# Finding a laser's linewidth from the coherent part of its ranging beat

A hybrid silicon laser feeds a frequency-modulated ranging circuit. Part of its light goes to a target at distance $R$ and back, and part goes through a reference arm. The target arm also contains a fixed excess optical path $L$ inside the instrument. With the refractive index of air set to 1, the delay between the two fields is

$$\tau=\frac{2R+L}{c}.$$

The readings below were made for this exercise and rounded as data are. $F$ is the fraction of beat power in the narrow coherent peak, after subtraction of the pedestal beneath it.

| Reading | $R$ (m) | $F$ |
|---|---|---|
| 1 | 10 | 0.903 |
| 2 | 90 | 0.643 |
| 3 | 50 | 0.758 |

Each $F$ has an independent standard error $\sigma_F=$ 0.004, rounding included.

**Your task:** infer the Lorentzian full linewidth $\delta\nu$ and the path $L$ from readings 1 and 2, with their errors. Keep reading 3 aside as a test. Then find the coherent fraction at 50 m for an instrument with $L=0$.

## Step 1: From linewidth to phase noise

Let the laser phase be that of a linear chirp plus a noise term $\phi(t)$. Take $\phi$ to have independent Gaussian increments with zero mean and variance

$$\langle[\phi(t+s)-\phi(t)]^2\rangle=2\pi\,\delta\nu\,|s|.$$

For a Gaussian variable $X$ of zero mean and variance $v$, $\langle e^{iX}\rangle=e^{-v/2}$. Without the chirp, the field correlation is therefore $e^{-\pi\delta\nu|s|}$. Its Fourier transform at frequency offset $f$ is

$$\frac{\delta\nu/2\pi}{f^2+(\delta\nu/2)^2},$$

a Lorentzian of full width $\delta\nu$ at half maximum. This fixes the factor $2\pi$ in the variance.

**Pause and predict.** The beat compares the laser with its own delayed copy. Does its phase error grow without limit as the record gets longer?

It does not. A linear chirp and a constant delay give a beat tone of constant frequency. Quadrature detection and removal of this tone leave, at unit amplitude,

$$z(t)=e^{i\Delta(t)},\qquad \Delta(t)=\phi(t)-\phi(t-\tau).$$

The variance of $\Delta$ is $2\pi\delta\nu\,\tau$, whatever the length of the record.

## Step 2: Separate the peak from the pedestal

Consider the correlation $g(s)=\langle z(t+s)z^*(t)\rangle$ of an indefinitely long record. The phase change in it is

$$\Delta(t+s)-\Delta(t)=[\phi(t+s)-\phi(t)]-[\phi(t+s-\tau)-\phi(t-\tau)].$$

**Pause and predict.** What happens to the variance of this difference once $|s|$ exceeds $\tau$?

For $|s|<\tau$ the two brackets cover separate time intervals, so their variances add to $4\pi\delta\nu|s|$. For $|s|>\tau$ the intervals overlap, and the shared noise cancels. Two separate pieces of length $\tau$ remain, with total variance $4\pi\delta\nu\,\tau$. Hence

$$g(s)=\exp[-2\pi\,\delta\nu\,\min(|s|,\tau)].$$

The correlation levels off at a constant. A constant correlation transforms into a delta-function line, so the line carries the power

$$F=e^{-2\pi\delta\nu\,\tau}=\exp\!\left[-\frac{2\pi\,\delta\nu\,(2R+L)}{c}\right].$$

The remainder $g(s)-F$ vanishes for $|s|\ge\tau$ and transforms into a continuous spectrum, the phase-noise pedestal. Since $g(0)=1$, the pedestal carries the power $1-F$.

For $L=0$ the coherent fraction becomes

$$\boxed{F=\exp\!\left(-\frac{4\pi\,\delta\nu\,R}{c}\right)}$$

## Step 3: Invert the two readings

Define $y_i=-\ln F_i$. The model is then a straight line in $R$:

$$y_i=\frac{2\pi\,\delta\nu}{c}(2R_i+L).$$

**Pause and predict.** Which parameter can you find without knowing the other?

Subtracting the two equations removes $L$:

$$\delta\nu=\frac{c\,(y_2-y_1)}{4\pi(R_2-R_1)}.$$

Dividing them removes $\delta\nu$:

$$L=\frac{2(R_2y_1-R_1y_2)}{y_2-y_1}.$$

The readings give $y_1=$ 0.1020 and $y_2=$ 0.4416. Therefore

- $\delta\nu=$ 101.3 kHz,
- $L=$ 28.1 m.

**A trap to test.** Suppose you had used reading 3 alone and set $L=0$. Would the linewidth come out too high or too low?

The whole loss of coherence would be assigned to the path $2R$. In the model this multiplies the inferred linewidth by $1+L/(2R)$, which exceeds 1 for positive $L$. Reading 3 would give 132.2 kHz.

## Step 4: Carry the errors through

To first order, an error in $F_i$ gives $y_i$ the standard error $s_i=\sigma_F/F_i$. Equal errors in $F$ thus become unequal errors in $y$, and the smaller fraction has the larger one.

The linewidth depends on the difference $y_2-y_1$, so

$$\sigma_{\delta\nu}=\frac{c}{4\pi(R_2-R_1)}\sqrt{s_1^2+s_2^2}.$$

For the path, differentiation gives

$$\frac{\partial L}{\partial y_1}=\frac{2(R_2-R_1)\,y_2}{(y_2-y_1)^2},\qquad
\frac{\partial L}{\partial y_2}=-\frac{2(R_2-R_1)\,y_1}{(y_2-y_1)^2},$$

and therefore

$$\sigma_L=\frac{2(R_2-R_1)}{(y_2-y_1)^2}\sqrt{y_2^2s_1^2+y_1^2s_2^2}.$$

The standard errors are 2.3 kHz for $\delta\nu$ and 2.9 m for $L$.

**Pause and predict.** If noise makes the inferred linewidth too high, which way does the inferred path tend to move?

Both parameters come from the same two readings. Multiplying their derivatives and summing over the independent errors gives

$$\operatorname{cov}(\delta\nu,L)=-\frac{c\,(y_2s_1^2+y_1s_2^2)}{2\pi(y_2-y_1)^2}.$$

The covariance is negative, so the path tends to come out too short. The correlation coefficient is −0.80.

## Step 5: Test the reading kept aside

The third target lies midway between the first two. On a straight line, $y$ there is the mean of $y_1$ and $y_2$, so the predicted fraction and its error are

$$F_{\rm p}=\sqrt{F_1F_2},\qquad
\sigma_{\rm p}=\frac{F_{\rm p}}{2}\sqrt{s_1^2+s_2^2}.$$

The prediction is 0.7620 with standard error 0.0029. The reading is 0.758, and the difference is smaller than the combined standard error $\sqrt{\sigma_{\rm p}^2+\sigma_F^2}$.

**Pause and predict.** What if you computed $\sigma_{\rm p}$ from $\sigma_{\delta\nu}$ and $\sigma_L$ as though they were independent?

You would obtain 0.0066, which is too large. The predicted $y$ increases with both parameters, so their negative covariance reduces its variance. Including the covariance restores the value found directly from the readings.

## Step 6: Remove the instrument's path

Now set $L=0$ at $R=$ 50 m. The boxed formula and its first-order error are

$$F_0=e^{-4\pi\delta\nu R/c},\qquad
\sigma_{F_0}=F_0\,\frac{4\pi R}{c}\,\sigma_{\delta\nu}.$$

The coherent fraction is 0.809 with standard error 0.004. The pedestal holds the remaining 0.191.

Compared with an instrument with $L=0$, the one with the inferred path $L=$ 28.1 m has a lower coherent fraction at every target distance $R$ plotted; both curves use $\delta\nu=$ 101.3 kHz. The lower curve passes through readings 1 and 2, from which it was inferred, and close to reading 3, which was kept aside.

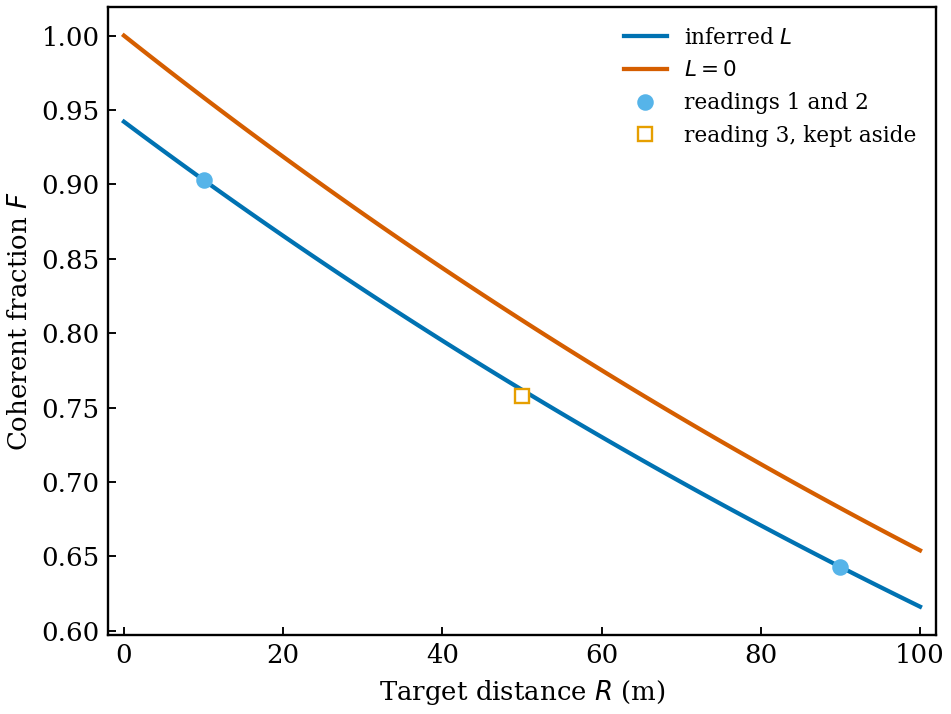

## Check your answer

The readings were made by adding errors to model values with $\delta\nu=$ 100 kHz and $L=$ 30 m. Both inferred parameters lie within one standard error of these values.